**Problem.** A Mølmer–Sørensen gate drives two ions from $|gg\rangle$ to a maximally entangled state through a shared vibration. That mode gains quanta at a rate $r_h=10\ \mathrm{s^{-1}}$ (an assumed value), by equal jump rates up and down. Estimate the infidelity from heating for the two detunings $\delta$ on the data sheet, which have the same sideband Rabi frequency $\Omega_s$.

**Given.** In the ideal slow model, the component with eigenvalue $s$ of $S=\sigma_{y1}+\sigma_{y2}$ is displaced by $s\alpha(t)$, and the spins acquire the phase factor $e^{-i\Phi S^2}$, where

$$|\alpha|^2=\frac{\Omega_s^2}{2\delta^2}(1-\cos\delta t),\qquad \Phi=\frac{\Omega_s^2}{4\delta^2}(\delta t-\sin\delta t).$$

Heating damps the coherence between $s$ and $s'$ at the rate $r_h(s-s')^2|\alpha|^2$.

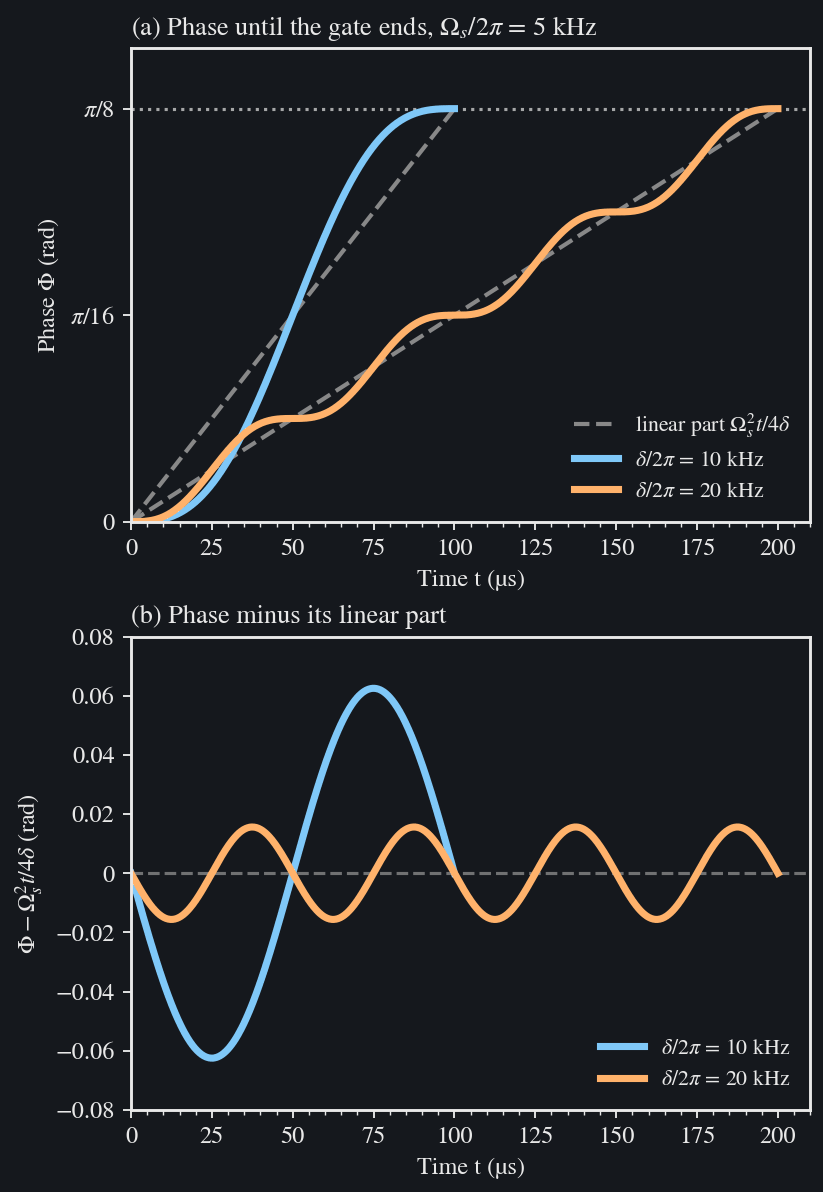

**Step 1: reduce the error to one integral.** For weak damping, the infidelity is $2\,\mathrm{Var}(S)\,r_hE$, with the exposure $E=\int_0^T|\alpha|^2dt$ taken over the gate time $T$. In $|gg\rangle$ the variance is 2, so $1-F\approx4r_hE$.

**Step 2: read the excursion from the phase.** The oscillation in panel (b) has amplitude $A=\Omega_s^2/4\delta^2$. Over whole loops, the mean of $|\alpha|^2$ is $2A$, hence $E=2AT$.

The blue crest lies at about 0.062, and the curve ends at 100 µs:

$$E\approx2(0.062)(100\ \text{µs})=12.4\ \text{µs},\qquad 1-F\approx5\times10^{-4}.$$

Now take the orange crest and the orange end time. Their product gives an exposure of a little over 6 µs and an infidelity near $2.5\times10^{-4}$. The slower gate suffers about half the heating error.

**Step 3: check with panel (a).** Differentiating $\Phi$ gives $\dot\Phi=\delta|\alpha|^2/2$, so the exposure accumulated up to any time is

$$E(t)=\frac{2\Phi(t)}{\delta}.$$

Compare the heights at which the two solid curves end. With that comparison, the ratio of the exposures is fixed by the detunings alone, and it is exactly two. The longer duration is already included.

**Step 4: locate the damage.** Panel (a) is therefore also a running record of heating exposure, with a scale factor $2/\delta$ for each curve. On the orange curve, the interior plateaus mark moments when the loops close and a heating jump costs the spins no coherence. On the blue curve, compare the heights at 25 and 75 µs: the middle half of the gate collects about four fifths of the exposure. A short burst of heating is thus most harmful where the phase climbs most steeply.

**Result for the class.** For any closed gate of this type with the same final phase, $1-F\approx\pi r_h/\delta$ for $\delta>0$ and weak heating. Spin decay at a fixed rate scales differently: its contribution grows with $T$, so it limits how far slowing the gate can help.